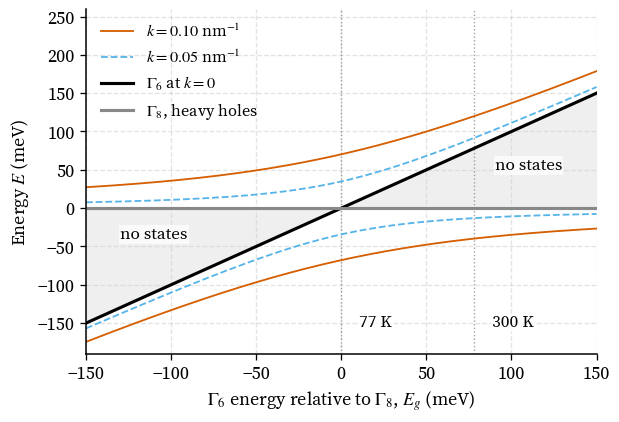

**Figure 1.** Band energies of a Hg-rich HgCdTe-like crystal as the $s$-like level $\Gamma_6$ is moved through the $p$-like level $\Gamma_8$, which defines $E=0$. Black and grey lines: levels at wave number $k=0$; the grey line is also the heavy-hole band at every $k$. Dashed blue and solid orange curves: the two mixed bands at two finite $k$. Shading marks energies without states. Dotted lines mark a sample tuned to $E_g=0$ at 77 K and the same sample at 300 K; the latter position is indicative, as it assumes a constant drift of the gap with temperature. Eight-band Kane model with spin-orbit splitting 1.0 eV; coupling to more distant bands is omitted.

Both halves of Fig. 1 contain a shaded wedge, but only the right-hand one separates filled from empty bands. In an undoped crystal at zero temperature, the heavy holes and the lower mixed band are filled and the upper mixed band is empty. For $E_g>0$ the empty band starts on the black line, so the height of the shading is the band gap, which can be read off at the 300 K line. For $E_g<0$ the wedge lies between two filled bands. The empty band now starts on the grey line, and the gap is zero throughout the left half, not only at the crossing.

The spacing of the curves shows how the empty band reaches the grey line. At $E_g=0$, doubling $k$ doubles its energy, from about 35 to 70 meV, as for a straight cone. At the left edge the same doubling raises the energy by a factor between three and four. This is close to the factor of four of a parabola with its minimum at $E=0$; the shortfall arises because the band straightens again at larger $k$.

The gap stays closed because of the way $\Gamma_8$ divides. At $k=0$ it holds four states of equal energy: two heavy-hole and two light-hole states. At finite $k$ only the light holes couple to $\Gamma_6$, and the coupled levels repel. With $\Gamma_6$ above, the light holes are pushed down and all four states belong to filled bands. With $\Gamma_6$ below, they are pushed up and become the empty band, while the heavy holes remain filled. Filled and empty bands then begin in the same quartet, and moving $\Gamma_6$ further down cannot part them. Cubic symmetry protects this contact, whereas the triple meeting with $\Gamma_6$ at the centre of the figure has to be tuned. Opening a gap on the left requires a perturbation that splits the quartet itself, such as uniaxial strain of suitable sign.